\section*{Conditions for seniority conservation in $j^N$}

\subsection*{Conventions}

Identical fermions occupy the states $m=-j,\dots,j$ of a single shell with half-integer $j\ge 3/2$. The operators $c_m^\dagger$ and $c_m$ obey the canonical anticommutation relations, $|0\rangle$ is the empty shell, and $N$ stands for the particle number operator and for its value. We abbreviate $\Omega=j+\frac12$ and $s_m=(-1)^{j-m}$, so that $s_{-m}=-s_m$. A state of total angular momentum zero is called a scalar state.

The Clebsch--Gordan coefficients $C^{JM}_{m,m'}=\langle jm\,jm'|JM\rangle$ are real and follow the Condon--Shortley convention. Exchanging $m$ and $m'$, or reversing all three projections, multiplies a coefficient by $(-1)^{2j-J}$. Two identical fermions therefore have $J=0,2,\dots,2j-1$, and for these values both operations give a minus sign. Sums over $J$ run over these even values. The normalised pair states are created by
\begin{equation}
A^\dagger_{JM}=\frac{1}{\sqrt2}\sum_{m,m'}C^{JM}_{m,m'}\,c^\dagger_m c^\dagger_{m'} .
\end{equation}
A Hermitian, rotationally invariant two-body interaction is fixed by one real energy $V_J$ for each pair angular momentum:
\begin{equation}\label{eq:H}
H=\sum_J V_J\sum_M A^\dagger_{JM}A_{JM}.
\end{equation}
If all $V_J$ equal 1, $H$ counts the pairs and equals $N(N-1)/2$.

\subsection*{Problem 1. Quasi-spin and seniority}

Show that the operators
\begin{equation}
S_+=\sum_{m>0}s_m c^\dagger_m c^\dagger_{-m},\qquad S_-=S_+^\dagger,\qquad S_0=\frac{N-\Omega}{2}
\end{equation}
obey the commutation relations of an angular momentum. Describe their multiplets and find the norm of $S_+^k|0\rangle$.

\paragraph{Solution.}
Each of the $\Omega$ values $m>0$ labels two orbitals, $m$ and $-m$. The corresponding terms of $S_\pm$ and $S_0$ act as a spin $\frac12$ on the empty state (down) and the doubly occupied state (up), and they annihilate the singly occupied states. Terms with different $m$ commute, because each is even in the fermion operators. Their sum is thus an angular momentum, the quasi-spin:
\begin{equation}
[S_+,S_-]=2S_0,\qquad [S_0,S_\pm]=\pm S_\pm .
\end{equation}
The lowest state of a multiplet is annihilated by $S_-$. Its particle number $v$ is the seniority of the multiplet. It has $S_0=-S$, so $S=(\Omega-v)/2$, and the multiplet contains $N=v,v+2,\dots,2\Omega-v$. We say that $H$ conserves seniority if it commutes with $\mathbf S^2$.

Since $C^{00}_{m,-m}=s_m/\sqrt{2\Omega}$, we have $S_+=\sqrt\Omega\,A^\dagger_{00}$. This operator is a rotational scalar, so all members of a multiplet have the same angular momentum.

The multiplet with $v=0$ starts from the vacuum. It supplies one state $S_+^k|0\rangle$ for each even $N=2k$. On this state $S_-S_+$ has the value $(k+1)(\Omega-k)$, and multiplying these factors gives
\begin{equation}\label{eq:norm}
\langle0|S_-^kS_+^k|0\rangle=\frac{k!\,\Omega!}{(\Omega-k)!}.
\end{equation}

\subsection*{Problem 2. A double commutator}

Calculate $[[H,S_+],S_+]$, and use it to find the action of $H$ on the four-particle state $S_+^2|0\rangle$.

\paragraph{Solution.}
The anticommutation relations give, for either sign of $m$,
\begin{equation}\label{eq:basic}
[c_m,S_+]=s_m c^\dagger_{-m},\qquad [c^\dagger_m,S_+]=0 .
\end{equation}
In a double commutator each of two annihilators must be converted once, which can happen in two orders:
\begin{equation}
[[c_{m'}c_m,S_+],S_+]=2s_ms_{m'}\,c^\dagger_{-m'}c^\dagger_{-m}.
\end{equation}
Insert this into $A_{JM}$. Three signs appear: $s_ms_{m'}=-(-1)^M$, a minus sign from exchanging the two creators, and a minus sign from reversing the projections in the Clebsch--Gordan coefficient. Hence $[[A_{JM},S_+],S_+]=-2(-1)^MA^\dagger_{J,-M}$. The factor $A^\dagger_{JM}$ in $H$ commutes with $S_+$, so
\begin{equation}\label{eq:double}
[[H,S_+],S_+]=-2\Phi,\qquad \Phi=\sum_JV_J\Phi_J,
\end{equation}
where
\begin{equation}\label{eq:PhiJ}
\Phi_J=\sum_M(-1)^MA^\dagger_{JM}A^\dagger_{J,-M}.
\end{equation}
Each $\Phi_J$ creates four particles in a scalar state, and $\Phi_0=S_+^2/\Omega$.

The double commutator equals $HS_+^2-2S_+HS_++S_+^2H$. Apply it to the vacuum and use $H|0\rangle=0$ and $HS_+|0\rangle=V_0S_+|0\rangle$:
\begin{equation}\label{eq:four}
HS_+^2|0\rangle=2V_0S_+^2|0\rangle-2\Phi|0\rangle .
\end{equation}

\subsection*{Problem 3. The interaction as a quasi-spin tensor}

A quasi-spin tensor of rank $k$ has components $T_\mu$ with $[S_0,T_\mu]=\mu T_\mu$ and $[S_\pm,T_\mu]=\sqrt{k(k+1)-\mu(\mu\pm1)}\,T_{\mu\pm1}$. Show that $H$ is a sum of parts of rank 0, 1 and 2, and that the part of rank 1 is a multiple of $S_0$.

\paragraph{Solution.}
By \eqref{eq:basic} and its adjoint, $c^\dagger_m$ and $s_mc_{-m}$ are the components $\mu=\frac12$ and $\mu=-\frac12$ of a tensor of rank $\frac12$. Four such factors couple to rank 0, 1 or 2, so
\begin{equation}
H=H^{(0)}+H^{(1)}+H^{(2)}.
\end{equation}
Each part has $\mu=0$, because $H$ commutes with $S_0$.

To isolate $H^{(1)}$, use the quasi-spin rotation $U=\exp(-i\pi S_y)$ with $S_y=(S_+-S_-)/2i$. A rotation by $\pi$ acts as $UT_\mu U^{-1}=(-1)^{k-\mu}T_{-\mu}$. It reverses the sign of $H^{(1)}$ and leaves the other two parts unchanged. It also turns $c^\dagger_m$ into $s_mc_{-m}$, and the three signs of Problem 2 give $UA^\dagger_{JM}U^{-1}=-(-1)^MA_{J,-M}$. The rotation therefore exchanges the order of the two pair operators in \eqref{eq:H}:
\begin{equation}
-2H^{(1)}=UHU^{-1}-H=\sum_JV_J\sum_M[A_{JM},A^\dagger_{JM}].
\end{equation}
The commutator of two annihilators with two creators is a constant plus a one-body operator. The sum over $M$ is rotationally invariant, and by Schur's lemma an invariant one-body operator within one shell is a multiple of $N$. The right side is thus a constant plus a multiple of $S_0$. A constant has rank 0 and cannot occur in $H^{(1)}$, which leaves $H^{(1)}\propto S_0$.

\subsection*{Problem 4. The criterion}

Prove that $H$ conserves seniority for all $N$ if and only if there is a number $a$ with
\begin{equation}\label{eq:crit}
\Phi=-2a\,S_+^2 .
\end{equation}

\paragraph{Solution.}
Suppose that $H$ conserves seniority. The states with $N=4$ and $v=0$ form a one-dimensional space, so $S_+^2|0\rangle$ is an eigenstate. By \eqref{eq:four}, $\Phi|0\rangle$ is then a multiple of $S_+^2|0\rangle$, and we call the factor $-2a$. An operator made of creators alone is fixed by its action on the vacuum, since different ordered products create independent Slater determinants. This proves \eqref{eq:crit}.

Conversely, suppose that \eqref{eq:crit} holds. Any function of the particle number obeys $f(N)S_+=S_+f(N+2)$. For $f(N)=N(N-1)/2$ this gives
\begin{equation}
[[f(N),S_+],S_+]=S_+^2\,[f(N+4)-2f(N+2)+f(N)]=4S_+^2 .
\end{equation}
The operator $H'=H-aN(N-1)/2$ has the form \eqref{eq:H} with energies $V_J-a$, so Problem 3 applies to it. By \eqref{eq:double} and \eqref{eq:crit} its double commutator with $S_+$ vanishes. Parts of rank 0 and 1 contribute nothing to a double commutator, while the part of rank 2 contributes $2\sqrt6$ times its component $\mu=2$. That component is therefore zero, and lowering it with $S_-$ shows that the whole tensor of rank 2 is zero.

What remains of $H'$ is a part of rank 0 plus a term $bS_0$. Absorbing the constant $-b\Omega/2$ into the part of rank 0 and calling the result $K$, we obtain
\begin{equation}\label{eq:form}
H=a\,\frac{N(N-1)}{2}+b\,\frac N2+K,\qquad [K,S_\pm]=[K,S_0]=0 .
\end{equation}
Each term commutes with $\mathbf S^2$, so seniority is conserved. A test on the single state $S_+^2|0\rangle$ thus decides the question for every particle number.

\subsection*{Problem 5. Energies when seniority is conserved}

Assume \eqref{eq:crit}. Find the energies of the states with $v=0$ in terms of $V_0$ and the weighted mean
\begin{equation}
\bar V=\frac{\sum_{J>0}(2J+1)V_J}{\sum_{J>0}(2J+1)} .
\end{equation}

\paragraph{Solution.}
Diagonalise $K$ among the lowest states of the multiplets. Since $K$ commutes with $S_+$, each eigenvalue is shared by the whole multiplet. By \eqref{eq:form}, the spacing between two multiplets is then the same at every $N$ at which both occur.

For the vacuum, $H|0\rangle=0$ gives $K|0\rangle=0$. Hence $K$ vanishes on all states with $v=0$, and for even $N$
\begin{equation}\label{eq:E}
E(N,v=0)=a\,\frac{N(N-1)}{2}+b\,\frac N2 .
\end{equation}
Two members of the multiplet fix the constants. For $N=2$ the energy is $V_0$, so $a+b=V_0$. For $N=2\Omega$ the shell is full. There each $A^\dagger_{JM}A_{JM}$ has expectation value 1, the sum of the squared amplitudes of a normalised pair state, and the energy is $\sum_J(2J+1)V_J$. There are $\Omega(2\Omega-1)$ pair states, of which $(2\Omega+1)(\Omega-1)$ have $J>0$. Therefore
\begin{equation}
V_0+(2\Omega+1)(\Omega-1)\bar V=a\,\Omega(2\Omega-1)+(V_0-a)\,\Omega .
\end{equation}
Collecting the terms in $a$ and dividing by $\Omega-1$ gives $2\Omega a=(2\Omega+1)\bar V-V_0$, that is,
\begin{equation}\label{eq:ab}
a=\frac{2(j+1)\bar V-V_0}{2j+1},\qquad b=V_0-a .
\end{equation}

\subsection*{Problem 6. Counting the scalar states of four particles}

Find the number $D$ of independent scalar states in $j^4$, and give their seniorities.

\paragraph{Solution.}
Put $n=2j-3$, an even number. Label a determinant by $m_1<m_2<m_3<m_4$ and set $k_i=j+m_i-(i-1)$. Then $0\le k_1\le k_2\le k_3\le k_4\le n$, and the total projection is $M=\sum_ik_i-2n$. The generating function of such partitions, with weight $q^{\sum k_i}$, is the Gaussian binomial coefficient
\begin{equation}
G(q)=\prod_{i=1}^4\frac{1-q^{n+i}}{1-q^i}.
\end{equation}
An angular momentum multiplet that is not scalar has one state with $M=0$ and one with $M=-1$, whereas a scalar has the first and lacks the second. Writing $[q^p]$ for the coefficient of $q^p$, we thus have $D=[q^{2n}]\,(1-q)G(q)$.

In the numerator of $G$, a product of two or more powers $q^{n+i}$ has a degree above $2n$ and does not contribute. With $g(q)=1/[(1-q^2)(1-q^3)(1-q^4)]$ this leaves
\begin{equation}
D=[q^{2n}]\,g(q)-[q^n]\,(q+q^2+q^3+q^4)\,g(q).
\end{equation}
In the first term replace $1/(1-q^3)$ by its even part $1/(1-q^6)$, and then rename $q^2$ as $q$. In the second use $(q+q^2+q^3+q^4)/(1-q^4)=q/(1-q)$. The two terms now have the same denominator:
\begin{equation}
D=[q^n]\,\frac{1-q}{(1-q)(1-q^2)(1-q^3)}=[q^n]\,\frac{1}{(1-q^2)(1-q^3)} .
\end{equation}
This counts the solutions of $2p+3r=n$ in non-negative integers. As $n$ is even, $r$ must be even, and each even $r\le n/3$ gives one solution. Hence
\begin{equation}\label{eq:D}
D=\left\lfloor\frac{2j-3}{6}\right\rfloor+1 .
\end{equation}
One of these states is $S_+^2|0\rangle$, with $v=0$. A scalar with $v=2$ would descend to a two-particle scalar annihilated by $S_-$. The two-particle scalar is $S_+|0\rangle$, which $S_-$ does not annihilate. The other $D-1$ states therefore have $v=4$.

\subsection*{Problem 7. The number of conditions}

Show that the vectors $\Phi_J|0\rangle$ span the scalar states of $j^4$. Deduce the number of independent conditions that seniority conservation imposes on the $V_J$.

\paragraph{Solution.}
Consider four distinguishable spins $j$. Couple spins 1 and 2 to $J$, spins 3 and 4 to the same $J$, and the two pairs to zero:
\begin{equation}
\psi_J=\frac{1}{\sqrt{2J+1}}\sum_M(-1)^{J-M}|JM\rangle_{12}\,|J,-M\rangle_{34}.
\end{equation}
With both even and odd $J$ from 0 to $2j$, these states form an orthonormal basis of the scalars. The antisymmetrising projector $\mathcal A$ commutes with rotations, so it maps this space onto the scalar states of four fermions. It annihilates $\psi_J$ for odd $J$, which is symmetric in spins 1 and 2.

A normalised determinant $c^\dagger_{m_1}c^\dagger_{m_2}c^\dagger_{m_3}c^\dagger_{m_4}|0\rangle$ corresponds to $\sqrt{4!}\,\mathcal A|m_1m_2m_3m_4\rangle$. Including the factor $\frac12$ from the two pair operators, we find for even $J$
\begin{equation}\label{eq:span}
\Phi_J|0\rangle=\sqrt{6(2J+1)}\;\mathcal A\psi_J .
\end{equation}
These vectors therefore span the scalar states, and the linear map from the energies $V_J$ to $\Phi|0\rangle$ has rank $D$. Criterion \eqref{eq:crit} demands that the components of $\Phi|0\rangle$ along the $D-1$ states with $v=4$ vanish. Because the map has full rank $D$, these demands are independent. By \eqref{eq:D}, the number of linear conditions is
\begin{equation}\label{eq:count}
D-1=\left\lfloor\frac{2j-3}{6}\right\rfloor .
\end{equation}
It is zero for $j=3/2$, $5/2$ and $7/2$, one for $j=9/2$, $11/2$ and $13/2$, and two for $j=15/2$. In the shell $j=1/2$, left out so far, $H=V_0N(N-1)/2$ commutes with $\mathbf S^2$ directly. Every interaction \eqref{eq:H} thus conserves seniority for $j\le7/2$.

\subsection*{Problem 8. The condition for $j=9/2$}

Find the single condition for $j=9/2$ from the amplitude in $\Phi|0\rangle$ of the determinant with
\begin{equation}\label{eq:det}
(m_1,m_2,m_3,m_4)=\left(\tfrac92,-\tfrac12,-\tfrac32,-\tfrac52\right).
\end{equation}

\paragraph{Solution.}
Here $\Omega=5$ and $D=2$. By \eqref{eq:norm}, the normalised scalar with $v=0$ is $|\chi_0\rangle=S_+^2|0\rangle/(2\sqrt{10})$. Call the normalised scalar with $v=4$ $|\chi_4\rangle$. Every determinant in $|\chi_0\rangle$ consists of two pairs $(m,-m)$, and \eqref{eq:det} contains no such pair. Its amplitude in a scalar state is therefore proportional to the $\chi_4$ component of that state.

In \eqref{eq:PhiJ}, the $4!$ orderings of the four projections fall into three groups of eight equal terms, one group for each division into two pairs. The divisions $(12)(34)$, $(13)(24)$ and $(14)(23)$ have permutation signs $+,-,+$. They have $M=4,3,2$, so the factor $(-1)^M$ makes all three signs positive. With the factor $\frac12$ from the pair operators, the amplitude in $\Phi_J|0\rangle$ is $4(t_4+t_3+t_2)$, where
\begin{equation}
\begin{aligned}
t_4&=C^{J,4}_{9/2,-1/2}\,C^{J,-4}_{-3/2,-5/2},\\
t_3&=C^{J,3}_{9/2,-3/2}\,C^{J,-3}_{-1/2,-5/2},\\
t_2&=C^{J,2}_{9/2,-5/2}\,C^{J,-2}_{-1/2,-3/2}.
\end{aligned}
\end{equation}
A term $t_M$ vanishes if $M>J$, so $J=0$ does not contribute. Multiplication by the common factor $\lambda=-286\sqrt6$ turns the other products of Clebsch--Gordan coefficients into integers. With $w_J=\lambda(t_4+t_3+t_2)$ and $w_0=0$ they are
\begin{equation}
\begin{array}{c|rrr|r}
J&\lambda t_4&\lambda t_3&\lambda t_2&w_J\\ \hline
2&0&0&65&65\\
4&-90&-90&-135&-315\\
6&156&156&91&403\\
8&-66&-66&-21&-153
\end{array}
\end{equation}
These $w_J$ are not zero, so the determinant does occur in $|\chi_4\rangle$. The $\chi_4$ component of $\Phi|0\rangle$ is thus a non-zero multiple of $\sum_Jw_JV_J$, and seniority is conserved if and only if
\begin{equation}\label{eq:cond}
65\,V_2-315\,V_4+403\,V_6-153\,V_8=0 .
\end{equation}
The energy $V_0$ is unrestricted. The coefficients add up to zero, so a common shift of all $V_J$, which adds a multiple of $N(N-1)/2$ to $H$, does not affect the condition.

\subsection*{Problem 9. Mixing when the condition fails}

For $j=9/2$ and arbitrary $V_J$, find the matrix of $H$ in the basis $|\chi_0\rangle$, $|\chi_4\rangle$. If the system starts in $|\chi_0\rangle$, what is the probability of finding $v=4$ at time $t$?

\paragraph{Solution.}
On antisymmetric states all six pairs of particles contribute equally, so $H=6\mathcal AV_{12}\mathcal A$, where $V_{12}$ is the interaction of spins 1 and 2. For even $J$ we have $V_{12}\psi_J=V_J\psi_J$. With \eqref{eq:span}, the restriction of $H$ to the four-particle scalars is
\begin{equation}\label{eq:frame}
H=\sum_J\frac{V_J}{2J+1}\,\Phi_J|0\rangle\langle0|\Phi_J^\dagger .
\end{equation}
We need the real components $x_J=\langle\chi_0|\Phi_J|0\rangle$ and $y_J=\langle\chi_4|\Phi_J|0\rangle$.

From $\Phi_0=S_+^2/5$ follows $x_0=2\sqrt{10}/5$. For $J>0$, apply \eqref{eq:frame} to $|\chi_0\rangle$ and compare the coefficient of $V_J$ with that in \eqref{eq:four}. This gives $x_J=-(2J+1)/\sqrt{10}$.

Problem 8 showed that $y_J=\eta w_J$ with a common factor $\eta$, which we make positive by the choice of sign of $|\chi_4\rangle$. If all $V_J$ equal 1, then $H=6$ for four particles, and \eqref{eq:frame} requires
\begin{equation}
\frac{1}{\eta^2}=\frac16\sum_J\frac{w_J^2}{2J+1}=4290.
\end{equation}
The matrix elements are therefore
\begin{equation}\label{eq:matrix}
\begin{aligned}
H_{00}&=\tfrac85V_0+\tfrac{22}{5}\bar V,\\
H_{44}&=\eta^2\sum_J\frac{w_J^2}{2J+1}\,V_J,\\
H_{04}&=-\frac{\eta}{\sqrt{10}}\sum_Jw_JV_J .
\end{aligned}
\end{equation}
The element $H_{00}$ equals $6a+2b$ with $a$ and $b$ from \eqref{eq:ab}. For $N=4$, formula \eqref{eq:E} thus gives the mean energy of $|\chi_0\rangle$ even when \eqref{eq:cond} fails. The coupling $H_{04}$ is proportional to the left side of \eqref{eq:cond}.

Since $H$ conserves particle number and angular momentum, the evolution stays in this two-dimensional space. Its two eigenvalues differ by $\Delta=\sqrt{(H_{44}-H_{00})^2+4H_{04}^2}$, and the Rabi formula for a two-level system gives
\begin{equation}\label{eq:rabi}
P_4(t)=\frac{4H_{04}^2}{\Delta^2}\,\sin^2\frac{\Delta\,t}{2\hbar}.
\end{equation}

\subsection*{Problem 10. $^{40}$K atoms with $F=9/2$ in a trap}

Model $^{40}$K atoms in the hyperfine level $F=9/2$ as fermions of spin $j=F$ and mass $m_{\rm at}=40$ amu. They sit at zero magnetic field in an isotropic harmonic trap with an assumed frequency $\omega/2\pi=10$ kHz. As a premise of the model, all atoms occupy the ground orbital of the trap, and the interaction is projected onto that orbital. Two atoms with total spin $J$ interact through the contact potential $(4\pi\hbar^2a^{\rm s}_J/m_{\rm at})\,\delta(\mathbf r_1-\mathbf r_2)$.

For $J=0,2,4,6,8$ take the assumed channel scattering lengths $a^{\rm s}_J=5$, 7, 8, 9 and 9 nm. The numbers that follow from them belong to the model and are not properties of potassium.

(a) Find the $V_J$ and decide whether seniority is conserved.

(b) Four atoms start in $|\chi_0\rangle$. Find the largest probability of $v=4$ and the time at which it is first reached.

(c) Keeping the other four lengths fixed, find the $a^{\rm s}_8$ that makes the model conserve seniority, and give the energies with $v=0$ for that value.

\paragraph{Solution.}
(a) The spatial state is symmetric, so the spin state is antisymmetric and the atoms form a shell $j^N$ with $j=9/2$. We measure energies from the trap energy $\frac32N\hbar\omega$ and quote them divided by $h=2\pi\hbar$. The ground orbital is
\begin{equation}
\varphi(r)=\frac{e^{-r^2/2\ell^2}}{\pi^{3/4}\ell^{3/2}},\qquad \ell=\sqrt{\frac{\hbar}{m_{\rm at}\omega}}=159\ \mathrm{nm}.
\end{equation}
The Gaussian integral $\int|\varphi|^4\,d^3r=(2\pi)^{-3/2}\ell^{-3}$ gives
\begin{equation}\label{eq:VJ}
V_J=\frac{4\pi\hbar^2a^{\rm s}_J}{m_{\rm at}}\int|\varphi|^4\,d^3r=\sqrt{\frac2\pi}\;\hbar\omega\,\frac{a^{\rm s}_J}{\ell}.
\end{equation}
In order of increasing $J$, the values of $V_J/h$ are 251, 351, 402, 452 and 452 Hz. All channels share the same prefactor, so \eqref{eq:cond} becomes
\begin{equation}\label{eq:lengths}
65\,a^{\rm s}_2-315\,a^{\rm s}_4+403\,a^{\rm s}_6-153\,a^{\rm s}_8=0 .
\end{equation}
This condition contains neither the trap frequency nor $a^{\rm s}_0$. For the assumed lengths its left side is 185 nm, so seniority is not conserved.

(b) Equation \eqref{eq:matrix} gives $H_{00}/h=2.294$ kHz, $H_{44}/h=2.562$ kHz and $H_{04}/h=-44.8$ Hz. The splitting is $\Delta/h=282$ Hz. By \eqref{eq:rabi}, the probability of $v=4$ reaches
\begin{equation}
P_4^{\max}=\frac{4H_{04}^2}{\Delta^2}=0.101\qquad\text{at}\qquad t=\frac{\pi\hbar}{\Delta}=1.77\ \mathrm{ms}.
\end{equation}
By \eqref{eq:VJ}, every matrix element scales as $\omega^{3/2}$. Within the model, a change of trap frequency therefore leaves $P_4^{\max}$ unchanged and rescales the time as $\omega^{-3/2}$.

(c) Solving \eqref{eq:lengths} for the last length gives $a^{\rm s}_8=10.21$ nm, and hence $V_8/h=512$ Hz. The weighted mean becomes
\begin{equation}
\bar V=\frac{5V_2+9V_4+13V_6+17V_8}{5+9+13+17},\qquad \bar V/h=453.5\ \mathrm{Hz}.
\end{equation}
For $j=9/2$, equation \eqref{eq:ab} reads $a=(11\bar V-V_0)/10$ and $b=V_0-a$, so $a/h=473.8$ Hz and $b/h=-222.8$ Hz. The states $S_+^{N/2}|0\rangle$ are now eigenstates, and \eqref{eq:E} gives their energies:
\begin{equation}
\begin{array}{c|c|c}
N&E(N,v=0)&E/h\ \text{in kHz}\\ \hline
2&a+b&0.251\\
4&6a+2b&2.397\\
6&15a+3b&6.438\\
8&28a+4b&12.374\\
10&45a+5b&20.206
\end{array}
\end{equation}
The coupling $H_{04}$ vanishes, so $P_4(t)=0$ at all times. The scalar state with $v=4$ lies above the state with $v=0$ by $(H_{44}-H_{00})/h=184$ Hz, evaluated with the new $V_8$. Its multiplet has quasi-spin $\frac12$ and contains $N=4$ and $N=6$, so by Problem 5 the same spacing holds for four and for six atoms.

Solving \eqref{eq:lengths} for $a^{\rm s}_8$ picks out the only value at which the mixing of part (b) vanishes, as the plot of $P_4^{\max}$ against $a^{\rm s}_8$ shows for fixed $a^{\rm s}_0=5$, $a^{\rm s}_2=7$, $a^{\rm s}_4=8$ and $a^{\rm s}_6=9$ nm. The probability falls from 0.101 at the assumed 9 nm to zero at 10.21 nm, and then rises to 1 at 12.87 nm, where $H_{44}=H_{00}$ and the transfer to $|\chi_4\rangle$ is complete. Within the model, the curve is the same for every trap frequency.

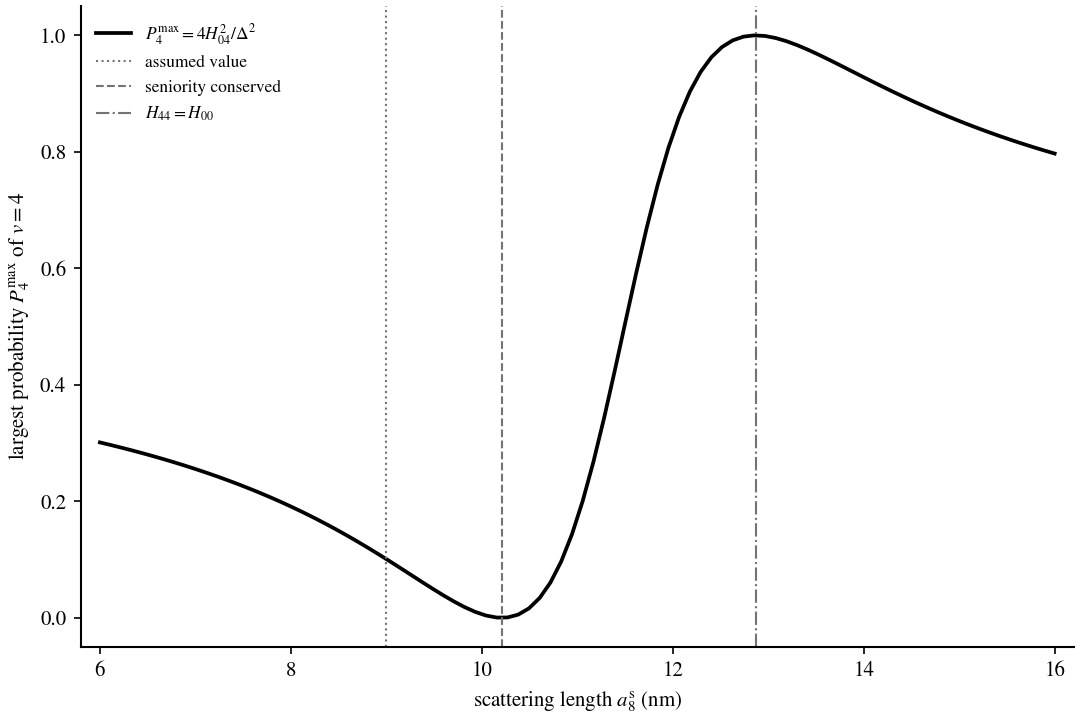

